## Transmitted variance and its unbiased estimate

A dual-response design describes a process by two surfaces over the control factors: the mean of the response and its variance. Both can be estimated from one experiment in which the noise factors are set deliberately. The variance surface contains a squared slope, and the square of an estimated slope has a positive bias. This section derives the variance surface, the bias and the estimator that removes it.

### Premises and conventions

Let $x\in\mathbb R^p$ hold the coded control factors and $z\in\mathbb R^q$ the coded noise factors. Vectors are columns and a prime denotes the transpose. The response is

$$
y=g(x)+z'(c+D'x)+e ,
$$

where $g$ is a quadratic polynomial, $c\in\mathbb R^q$, and $D$ is a $p\times q$ matrix whose element $D_{ij}$ multiplies $x_i z_j$. The vector

$$
\ell(x)=c+D'x,\qquad \ell_j(x)=c_j+\sum_{i=1}^p D_{ij}x_i ,
$$

is the slope of the response with respect to the noise factors.

1. **Production.** The control setting $x$ is fixed. The noise factors are independent, with mean zero and common known variance $s_z^2$. The error $e$ has mean zero and variance $\sigma^2$ and is independent of $z$.
2. **Experiment.** In each of $N$ runs, $x$ and $z$ are set to chosen levels. The run errors have mean zero and the same variance $\sigma^2$, and are mutually uncorrelated.
3. **Fit.** The model is linear in its $k<N$ coefficients, and its $N\times k$ model matrix $M$ has full column rank. The coefficients are estimated by ordinary least squares.
4. **Evaluation point.** The setting $x$ at which the variance is estimated is chosen without use of the experimental responses.

The common variance in premise 1 is a matter of coding. If noise factor $w_j$ has mean $\mu_j$ and standard deviation $\tau_j$ in its own unit, then $z_j=(w_j-\mu_j)/\Delta_j$ with $\Delta_j=\tau_j/s_z$ has mean zero and variance $s_z^2$.

### The variance surface

Since $z$ and $e$ have mean zero, the mean surface is $\mathrm E(y)=g(x)$. The deviation from it is $z'\ell+e$, so

$$
\operatorname{Var}(y)=\mathrm E\big[(z'\ell)^2\big]+2\,\mathrm E\big[e\,z'\ell\big]+\mathrm E\big[e^2\big].
$$

The middle term vanishes, because independence gives $\mathrm E[e\,z'\ell]=\mathrm E[e]\,\mathrm E[z'\ell]=0$. In the first term, $(z'\ell)^2=\ell'zz'\ell$, and independent noise factors of equal variance have $\mathrm E[zz']=s_z^2 I$. Hence

$$
V(x)=\operatorname{Var}(y)=s_z^2\,|\ell(x)|^2+\sigma^2 .
$$

The first term, $T(x)=s_z^2|\ell(x)|^2$, is the transmitted variance. It depends on $x$ through the control-by-noise interactions $D$.

### Distribution of the estimated slope

Collect all coefficients in $\theta\in\mathbb R^k$ and write the experimental responses as $Y=M\theta+\varepsilon$, with $\mathrm E[\varepsilon]=0$ and $\mathrm E[\varepsilon\varepsilon']=\sigma^2 I$. Least squares gives

$$
\hat\theta=(M'M)^{-1}M'Y=\theta+(M'M)^{-1}M'\varepsilon .
$$

Therefore $\hat\theta$ is unbiased, and its covariance is

$$
(M'M)^{-1}M'(\sigma^2 I)M(M'M)^{-1}=\sigma^2(M'M)^{-1}.
$$

The slope is linear in the coefficients, $\ell(x)=L(x)\theta$. By premise 4, the $q\times k$ matrix $L(x)$ is not random. The estimate $\hat\ell=L\hat\theta=\hat c+\hat D'x$ can thus be written

$$
\hat\ell=\ell+u,\qquad \mathrm E[u]=0,\qquad \mathrm E[uu']=\sigma^2 C(x),
$$

$$
C(x)=L(x)(M'M)^{-1}L(x)' .
$$

### Bias of the squared slope

Expand the square:

$$
|\hat\ell|^2=|\ell|^2+2\ell'u+u'u .
$$

The cross term has expectation zero. The last term is a scalar and equals its own trace, so $u'u=\operatorname{tr}(uu')$. Taking expectations,

$$
\mathrm E\big[|\hat\ell|^2\big]=|\ell|^2+\sigma^2\operatorname{tr}C(x).
$$

The bias is the trace of the covariance matrix of $\hat\ell$. Correlations between the components of $\hat\ell$ do not enter it.

### Estimating the error variance

Let $P=M(M'M)^{-1}M'$. Since $PM=M$, the residual vector is $(I-P)Y=(I-P)\varepsilon$. The matrix $I-P$ is symmetric and idempotent, so the residual sum of squares is $S=\varepsilon'(I-P)\varepsilon$. Its expectation is

$$
\mathrm E[S]=\operatorname{tr}\big\{(I-P)\,\mathrm E[\varepsilon\varepsilon']\big\}
=\sigma^2(N-\operatorname{tr}P)=\sigma^2(N-k).
$$

The last step uses $\operatorname{tr}P=\operatorname{tr}\{(M'M)^{-1}M'M\}=k$. Hence $\hat\sigma^2=S/(N-k)$ is unbiased.

### The unbiased variance estimate

The plug-in estimate $\hat V_{\rm plug}=s_z^2|\hat\ell|^2+\hat\sigma^2$ has expectation

$$
\mathrm E[\hat V_{\rm plug}]=V(x)+s_z^2\sigma^2\operatorname{tr}C(x).
$$

The excess carries the factor $s_z^2$, because the plug-in estimate multiplies the squared slope, and with it its bias, by $s_z^2$. The unbiased estimate of the excess is $s_z^2\hat\sigma^2\operatorname{tr}C(x)$. Subtracting this gives

$$
\hat T(x)=s_z^2\big[\,|\hat\ell(x)|^2-\hat\sigma^2\operatorname{tr}C(x)\big],
$$

$$
\boxed{\;\hat V(x)=\hat T(x)+\hat\sigma^2
=s_z^2|\hat\ell(x)|^2+\big[1-s_z^2\operatorname{tr}C(x)\big]\hat\sigma^2\;}
$$

By linearity of expectation, $\mathrm E[\hat T]=T$ and $\mathrm E[\hat V]=V$. The derivation has used neither normal errors nor independence of $\hat\ell$ and $\hat\sigma^2$.

Two consequences concern signs. If $s_z^2\operatorname{tr}C(x)\le 1$, both terms in the last form are nonnegative, so $\hat V\ge 0$. The transmitted part $\hat T$ is negative whenever $|\hat\ell|^2<\hat\sigma^2\operatorname{tr}C$. Replacing such values by zero restores an upward bias: $\max(\hat T,0)\ge\hat T$, with strict inequality whenever $\hat T<0$, so the expectation exceeds $T$ if negative values have positive probability.

### Illustration: implanted sheet resistance

Consider a model implant-and-anneal process whose response $y$ is sheet resistance, in Ω per square. The control factors are the dose setpoint $x_1$ and the anneal time $x_2$, both coded. The noise factors are the relative beam-current drift $z_1$ and the deviation of the anneal temperature $z_2$.

**Coding.** The production standard deviations are assumed to be 1 % for the beam current and 2 K for the anneal temperature. The experiment sets these factors at ±1.25 % and ±2.5 K about their production means, coded as $z_j=\pm1$. Both ratios $\tau_j/\Delta_j$ give $s_z$ = 0.800.

**Design.** Every combination of $x_1,x_2\in\{-1,0,1\}$ is crossed with every combination of $z_1,z_2\in\{-1,1\}$, which gives $N=9\cdot4$ runs. There are six coefficients in $g$, two in $c$ and four in $D$, so $k=12$ and $N-k$ = 24.

At each control setting the values of $z_1$, of $z_2$ and of $z_1z_2$ sum to zero. The noise columns $z_j$ and $x_iz_j$ are therefore orthogonal to the columns of $g$, and columns with different $j$ are orthogonal to each other. For the same $j$, orthogonality follows from $\sum x_i=0$ and $\sum x_1x_2=0$ over the nine control settings. The squared column lengths are

$$
\sum z_j^2=9\cdot4,\qquad \sum x_i^2z_j^2=6\cdot4 .
$$

The columns of $g$ are linearly independent. For each level of $x_2$, a quadratic that vanishes on the grid has three zeros in $x_1$, so its coefficients as a polynomial in $x_1$ vanish. Each of these coefficients is a polynomial of degree at most two in $x_2$ with three zeros, so it vanishes identically. Thus $M$ has full column rank.

Each slope component is $\hat\ell_j=\hat c_j+\hat D_{1j}x_1+\hat D_{2j}x_2$, a sum of uncorrelated estimates. Its variance is $\sigma^2[1/(9\cdot4)+(x_1^2+x_2^2)/(6\cdot4)]$. Summing over the two noise factors,

$$
\operatorname{tr}C(x)=\frac1{18}+\frac{x_1^2+x_2^2}{12}.
$$

**Data.** The following fitted coefficients, in Ω per square, are made-up readings for the exercise.

| Noise factor | $\hat c_j$ | $\hat D_{1j}$ | $\hat D_{2j}$ |
|---|---|---|---|
| Beam current, $j=1$ | −2.4 | 2.2 | 0.6 |
| Anneal temperature, $j=2$ | −3.0 | 1.4 | 3.0 |

The made-up residual sum of squares is $S$ = 96 (Ω per square)². The setting fixed in advance is $x_1$ = 0.8, $x_2$ = 0.4.

**Evaluation.** The estimated slopes are $\hat\ell_1$ = −0.400 and $\hat\ell_2$ = −0.680 Ω per square. Further, $\operatorname{tr}C$ = 0.122. In units of (Ω per square)², the variance calculation is:

| Quantity | Value |
|---|---|
| Error variance $\hat\sigma^2=S/(N-k)$ | 4 |
| Plug-in squared slope $\lvert\hat\ell\rvert^2$ | 0.622 |
| Estimated bias $\hat\sigma^2\operatorname{tr}C$ | 0.489 |
| Corrected squared slope | 0.134 |
| Plug-in transmitted variance | 0.398 |
| Unbiased transmitted variance $\hat T$ | 0.0854 |
| Plug-in total variance $\hat V_{\rm plug}$ | 4.40 |
| Unbiased total variance $\hat V$ | 4.09 |

At this setting more than half of the plug-in squared slope is estimated bias. The plug-in transmitted variance is 4.66 times the unbiased estimate, while the total variance changes from 4.40 to 4.09 (Ω per square)².

The dose setpoint $x_1$ is varied in the plot of the plug-in and unbiased transmitted variances, with $x_2$ = 0.4, the fitted coefficients and $\hat\sigma^2$ = 4 (Ω per square)² held fixed. The unbiased estimate lies below the plug-in estimate throughout and turns negative slightly above the evaluated setting, while the plug-in estimate stays positive.

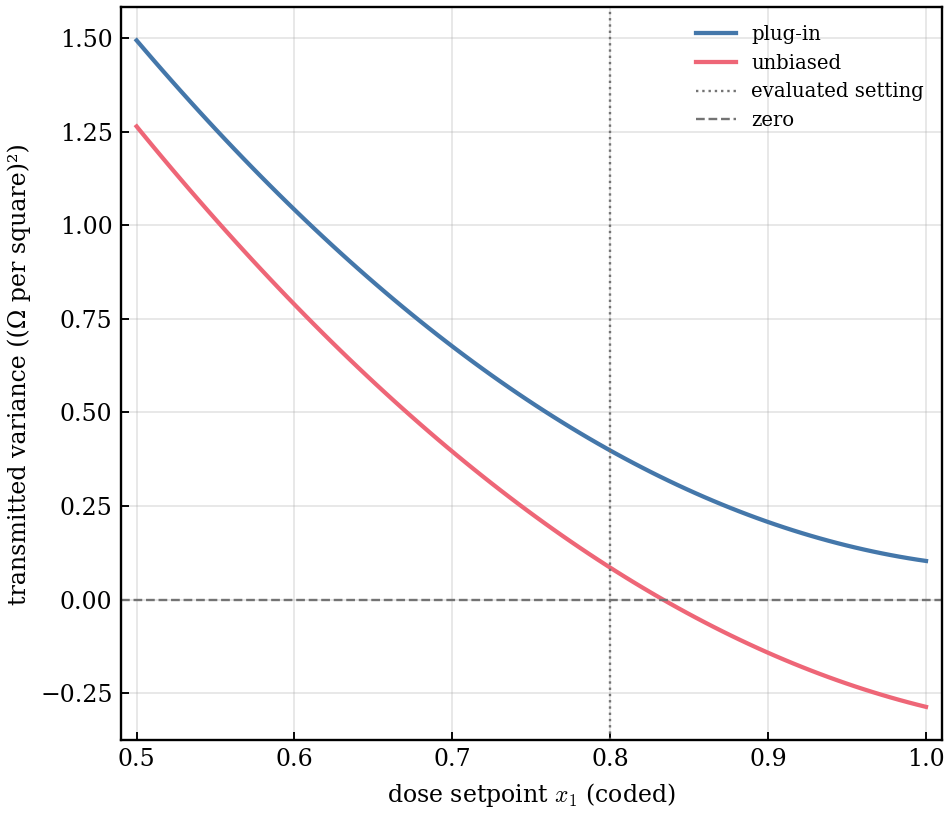

